# Charge filling behind a diffuse tunnelling front

The passage annotated here has five lines.

> **(a)** An oxide fills the half-space $x\ge 0$ beside a semiconductor and holds traps of uniform density $N_t$, all empty at $t=0$.
>
> **(b)** A trap at depth $x$ captures a carrier with time constant $\tau(x)=\tau_0e^{2\kappa x}$.
>
> **(c)** The filled density per area at time $t$ is
> $$n(t)=\frac{N_t}{2\kappa}\left[\ln\frac{t}{\tau_0}+\gamma+E_1\!\left(\frac{t}{\tau_0}\right)\right].$$
>
> **(d)** The filling front stands at $x_f=\ln(t/\tau_0)/(2\kappa)$ and keeps its shape as it moves.
>
> **(e)** The distance between the depths of occupancy $9/10$ and $1/10$ is
> $$w=\frac{1}{2\kappa}\ln\frac{\ln 10}{\ln(10/9)}.$$

Here $\gamma$ is Euler's constant and $E_1(s)=\int_s^\infty e^{-u}u^{-1}\,du$ for $s>0$. The comments write $s=t/\tau_0$ for the scaled time.

## Comments on the premises

**Line (a), "uniform density".** $N_t$ is the mean number per volume of those traps that can capture under the applied stress. Each of them holds at most one carrier. A slice of unit area between $x$ and $x+dx$ therefore contains $N_t\,dx$ traps on average. If $f(x,t)$ is the probability that a trap at depth $x$ is filled, the slice contributes $N_tf\,dx$ to the filled density, and

$$n(t)=N_t\int_0^\infty f(x,t)\,dx .$$

The magnitude of the trapped charge per area is $e\,n(t)$, with $e$ the elementary charge.

**Line (b), "$2\kappa$".** The constant $\kappa$ belongs to the amplitude of the carrier's wave function, which is taken to decay in the oxide as $e^{-\kappa x}$. By Fermi's golden rule the capture rate is proportional to the squared modulus of a matrix element. For a localised trap this element is taken as proportional to the amplitude at the trap, with all other factors independent of depth. The rate then carries $(e^{-\kappa x})^2=e^{-2\kappa x}$, and its reciprocal is $\tau_0e^{2\kappa x}$. The prefactor $\tau_0$ is the capture time at $x=0$.

Three further premises are contained in this line. One value of $\kappa$ and one value of $\tau_0$ serve all traps. The stress is constant from $t=0$ on. The charge already captured changes neither $\kappa$ nor $\tau_0$.

**Line (b), "captures".** With capture as the sole process, an empty trap fills at the rate $1/\tau$:

$$\frac{\partial f}{\partial t}=\frac{1-f}{\tau(x)},\qquad f(x,0)=0 .$$

The empty fraction $g=1-f$ obeys $\partial g/\partial t=-g/\tau$ with $g(x,0)=1$, so $g=e^{-t/\tau}$. Hence

$$f(x,t)=1-\exp\!\left(-\frac{t}{\tau_0}e^{-2\kappa x}\right).$$

**Line (b), if the traps also emit.** Let $\tau_c$ and $\tau_e$ be the capture and emission times, and let both carry the same factor $e^{2\kappa x}$, with prefactors $\tau_{c0}$ and $\tau_{e0}$. The rate equation becomes

$$\frac{\partial f}{\partial t}=\frac{1-f}{\tau_c}-\frac{f}{\tau_e}.$$

Its solution from an empty start is

$$f=f_\infty\left(1-e^{-t/\tau}\right),\qquad f_\infty=\frac{\tau_e}{\tau_c+\tau_e},\qquad \frac1\tau=\frac1{\tau_c}+\frac1{\tau_e}.$$

Insertion confirms it: the left side is $f_\infty e^{-t/\tau}/\tau=e^{-t/\tau}/\tau_c$, and the right side is $1/\tau_c-f/\tau=e^{-t/\tau}/\tau_c$, because $f_\infty/\tau=1/\tau_c$. The common factor $e^{2\kappa x}$ cancels in $f_\infty$, which is therefore the same at every depth. It survives in $\tau$, which again has the form $\tau_0e^{2\kappa x}$, now with $1/\tau_0=1/\tau_{c0}+1/\tau_{e0}$. Line (c) then holds after multiplication by $f_\infty$, and the occupancies in line (e) become fractions of $f_\infty$. The remaining comments return to capture alone, for which $f_\infty=1$.

## Comments on the integral

**Line (c), "filled density per area".** The depth integral over a half-space converges. Since $1-e^{-u}\le u$ for $u\ge0$, the occupancy satisfies $f\le s\,e^{-2\kappa x}$, and the integral of this bound is $s/(2\kappa)$.

The substitution

$$u=s\,e^{-2\kappa x},\qquad du=-2\kappa u\,dx$$

sends $x=0$ to $u=s$ and $x\to\infty$ to $u\to0$. The minus sign reverses the limits:

$$n(t)=\frac{N_t}{2\kappa}\int_0^{s}\frac{1-e^{-u}}{u}\,du .$$

The integrand tends to $1$ as $u\to0$, so the lower limit causes no divergence. The integral is called $\mathrm{Ein}(s)$ below.

**Line (c), "$\ln(t/\tau_0)$" and "$E_1$".** The two parts of the integrand, $1/u$ and $e^{-u}/u$, cannot be integrated separately from $u=0$, since each diverges there. The integral is therefore split at $u=1$ first:

$$\mathrm{Ein}(s)=\int_0^1\frac{1-e^{-u}}{u}\,du+\int_1^s\frac{du}{u}-\int_1^s\frac{e^{-u}}{u}\,du .$$

The middle term is $\ln s$. The last integral equals $E_1(1)-E_1(s)$. Both statements hold for $s<1$ too, with integrals read as oriented. Collecting terms gives

$$\mathrm{Ein}(s)=\ln s+K+E_1(s),\qquad K=\int_0^1\frac{1-e^{-u}}{u}\,du-\int_1^\infty\frac{e^{-u}}{u}\,du .$$

The number $K$ contains neither time nor any property of the oxide.

**Line (c), "$\gamma$".** It remains to show that $K$ is Euler's constant, defined by $\gamma=\lim_{n\to\infty}(H_n-\ln n)$ with $H_n=1+\tfrac12+\dots+\tfrac1n$. In this comment $n$ is an integer.

Integrating the finite geometric sum $1+y+\dots+y^{n-1}=(1-y^n)/(1-y)$ from $0$ to $1$ gives $H_n$. With $y=1-u/n$ this reads

$$H_n=\int_0^n\frac{1-(1-u/n)^n}{u}\,du .$$

Splitting at $u=1$ and using $\int_1^n du/u=\ln n$ yields

$$H_n-\ln n=\int_0^1\frac{1-(1-u/n)^n}{u}\,du-\int_1^n\frac{(1-u/n)^n}{u}\,du .$$

As $n\to\infty$, $(1-u/n)^n\to e^{-u}$ at each fixed $u$. The limit may be taken under both integrals by dominated convergence. In the first, Bernoulli's inequality $(1-u/n)^n\ge1-u$ bounds the integrand by $1$. In the second, $(1-u/n)^n\le e^{-u}$ bounds it by $e^{-u}/u$, which is integrable from $1$ to infinity. The right side therefore tends to $K$, so $K=\gamma$. This completes line (c) for every $t>0$.

**Line (c), early times.** The logarithm tends to $-\infty$ as $t\to0$, yet $n$ tends to zero. The inequalities $u-u^2/2\le1-e^{-u}\le u$, divided by $u$ and integrated from $0$ to $s$, give

$$s-\frac{s^2}{4}\le\mathrm{Ein}(s)\le s .$$

Thus $E_1(s)$ cancels both $\ln s$ and $\gamma$ in the limit $s\to0$, and the filling starts linearly: $n\to N_tt/(2\kappa\tau_0)$.

**Line (c), late times.** In $E_1(s)$ the variable satisfies $u\ge s$, so $1/u\le1/s$ and

$$0<E_1(s)\le\frac{e^{-s}}{s}.$$

For $s\to\infty$ the bracket in line (c) therefore approaches $\ln s+\gamma$. The constant $\gamma$ remains in this limit. It can be absorbed in the time scale, since $\ln s+\gamma=\ln(e^\gamma t/\tau_0)$.

**Line (c), the slope on a logarithmic time axis.** The derivative of $\mathrm{Ein}(s)$ is its integrand at $u=s$. With $s\,d/ds=d/d\ln t$,

$$\frac{dn}{d\ln t}=\frac{N_t}{2\kappa}\left(1-e^{-t/\tau_0}\right)=\frac{N_t}{2\kappa}\,f(0,t).$$

The slope rises to the constant $N_t/(2\kappa)$ as the traps at the interface fill.

## Comments on the front

**Line (d), "keeps its shape".** With $s=e^{2\kappa x_f}$ the occupancy becomes

$$f(x,t)=1-\exp\!\left[-e^{-2\kappa(x-x_f)}\right].$$

Time enters through $x_f$ alone, so the profile is translated without deformation. Its speed is $dx_f/dt=1/(2\kappa t)$. The position $x_f$ lies in the oxide once $t\ge\tau_0$.

At $x=x_f$ the elapsed time equals the local capture time, and the occupancy is $1-1/e$. This is also the steepest point. In terms of $u=e^{-2\kappa(x-x_f)}$,

$$-\frac{\partial f}{\partial x}=2\kappa\,u\,e^{-u},$$

and $u\,e^{-u}$ has its maximum at $u=1$.

**Line (d), why the filled density is not $N_tx_f$.** A sharp front would fill every trap up to $x_f$ and none beyond. For $s\ge1$ the diffuse profile differs from it in two ways. Filled traps beyond $x_f$ add

$$N_t\int_{x_f}^\infty f\,dx=\frac{N_t}{2\kappa}\int_0^1\frac{1-e^{-u}}{u}\,du=\frac{N_t}{2\kappa}\left[\gamma+E_1(1)\right],$$

where the last step is $\mathrm{Ein}(1)$ from line (c). Empty traps in front of $x_f$ remove

$$N_t\int_0^{x_f}(1-f)\,dx=\frac{N_t}{2\kappa}\int_1^s\frac{e^{-u}}{u}\,du=\frac{N_t}{2\kappa}\left[E_1(1)-E_1(s)\right].$$

The difference is

$$n-N_tx_f=\frac{N_t}{2\kappa}\left[\gamma+E_1(s)\right]>0 .$$

Euler's constant thus measures the asymmetry of the front: the tail beyond $x_f$ holds more filled traps than the region before $x_f$ holds empty ones. At late times a sharp front with the same filled density has to stand at $x_f+\gamma/(2\kappa)$.

**Line (e), "the depths of occupancy $9/10$ and $1/10$".** Occupancy $p$ requires $1-e^{-u}=p$, hence $u_p=-\ln(1-p)$. The corresponding depth follows from $u_p=s\,e^{-2\kappa x_p}$:

$$x_p=\frac{1}{2\kappa}\ln\frac{s}{u_p}=x_f-\frac{\ln u_p}{2\kappa}.$$

For the two occupancies, $u_{9/10}=\ln10$ and $u_{1/10}=\ln(10/9)$. The smaller occupancy lies deeper, and $w=x_{1/10}-x_{9/10}$ is the expression in line (e). The time has cancelled. Numerically, $\kappa w$ equals 1.54.

The part of $w$ on the semiconductor side of $x_f$ is $\ln(\ln10)/(2\kappa)$, or 0.417 in units of $1/\kappa$. The part on the far side is $-\ln[\ln(10/9)]/(2\kappa)$, or 1.13 in the same units. The far side is the longer one.

**Line (e), when both depths exist.** The depth $x_{9/10}$ is non-negative if $s\ge\ln10$. Before that time even the traps at the interface are filled to less than $9/10$. The constant width therefore applies from $t=\tau_0\ln10$ on.

**Line (a), "half-space".** A layer of thickness $d$ that exchanges carriers with the semiconductor alone has the upper depth limit $x=d$. The substitution then ends at $u=s\,e^{-2\kappa d}=t/\tau(d)$, and

$$n_d(t)=\frac{N_t}{2\kappa}\left[\mathrm{Ein}\!\left(\frac{t}{\tau_0}\right)-\mathrm{Ein}\!\left(\frac{t}{\tau(d)}\right)\right].$$

Because $\mathrm{Ein}(z)\le z$, line (c) exceeds $n_d$ by at most $N_tt/[2\kappa\tau(d)]$. Relative to $n$, the excess is at most

$$\delta=\frac{t/\tau(d)}{\mathrm{Ein}(t/\tau_0)}.$$

For $t\to\infty$ both $E_1$ terms vanish and the logarithms differ by $2\kappa d$, so $n_d\to N_td$: every trap is filled. The depth $x_{1/10}$ lies within the layer as long as $t\le\tau(d)\ln(10/9)$.

## Numerical illustration

**Lines (a) to (e) with numbers.** Consider a model gate oxide of thickness 10 nm on silicon after a stress of 10⁻⁶ s. The assumed parameters are $\kappa=$ 5 nm$^{-1}$, $\tau_0=$ 10⁻¹² s and $N_t=$ 10¹⁸ cm$^{-3}$. The oxide exchanges carriers with the silicon alone. The results are those of this model.

The scaled time is $s=$ 1.00 × 10⁶, and the bracket in line (c) equals 14.4. This gives:

| Quantity | Value |
|---|---|
| Front position $x_f$ | 1.38 nm |
| Depth of occupancy $9/10$ | 1.30 nm |
| Depth of occupancy $1/10$ | 1.61 nm |
| Front width $w$ | 0.308 nm |
| Sharp-front density $N_tx_f$ | 1.38 × 10¹¹ cm$^{-2}$ |
| Filled density $n$ | 1.44 × 10¹¹ cm$^{-2}$ |
| Charge magnitude $e\,n$ | 2.31 × 10⁻⁸ C cm$^{-2}$ |

Both depths that define $w$ lie inside the layer. The bound $\delta$ on the relative excess due to the finite thickness is 2.6 × 10⁻³⁹, so the half-space formula serves for this layer at this time. The diffuse shape of the front accounts for 4.01 percent of the filled density, which is the share that the sharp front leaves out.

The front moves deeper into the oxide without changing its shape, and equal ratios of time shift it by equal distances. The curves give the occupancy $f(x,t)$ at $t=$ 1 × 10⁻⁹ s, 10⁻⁶ s and 0.001 s, with $\kappa=$ 5 nm$^{-1}$ and $\tau_0=$ 10⁻¹² s held fixed. The vertical line marks $x_f$ for the middle curve, and the horizontal lines mark the occupancies $9/10$ and $1/10$ that define $w$.

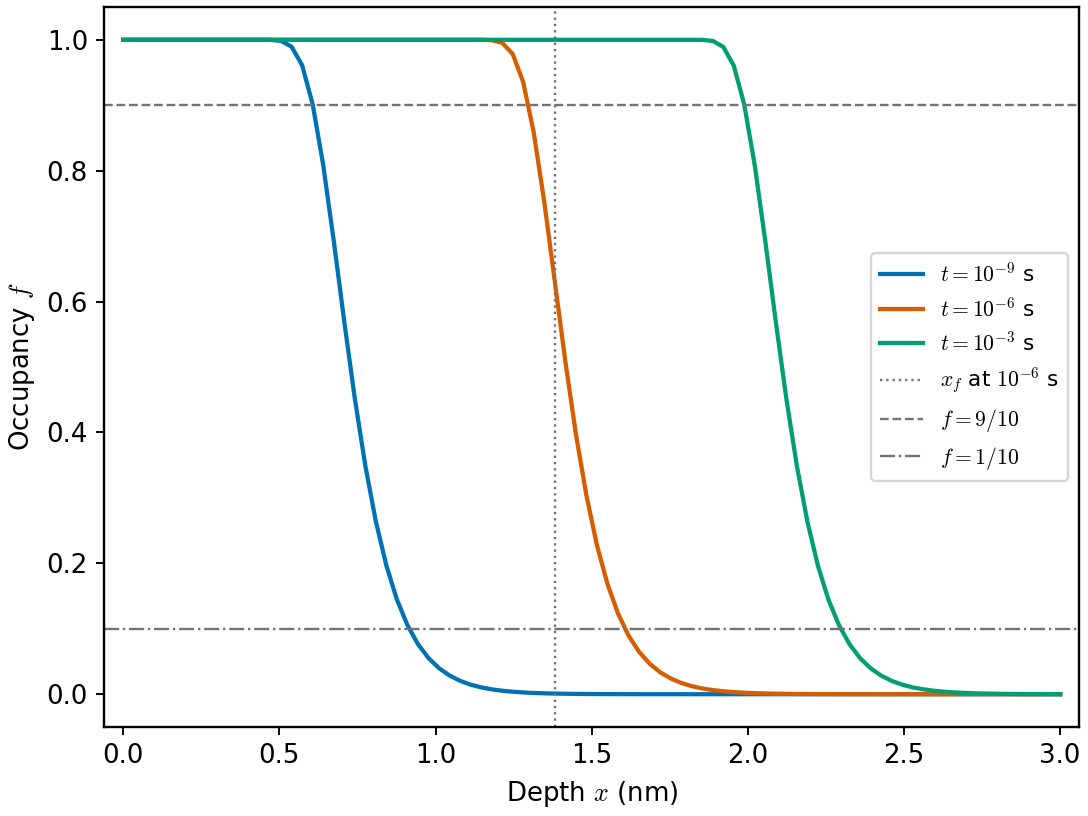

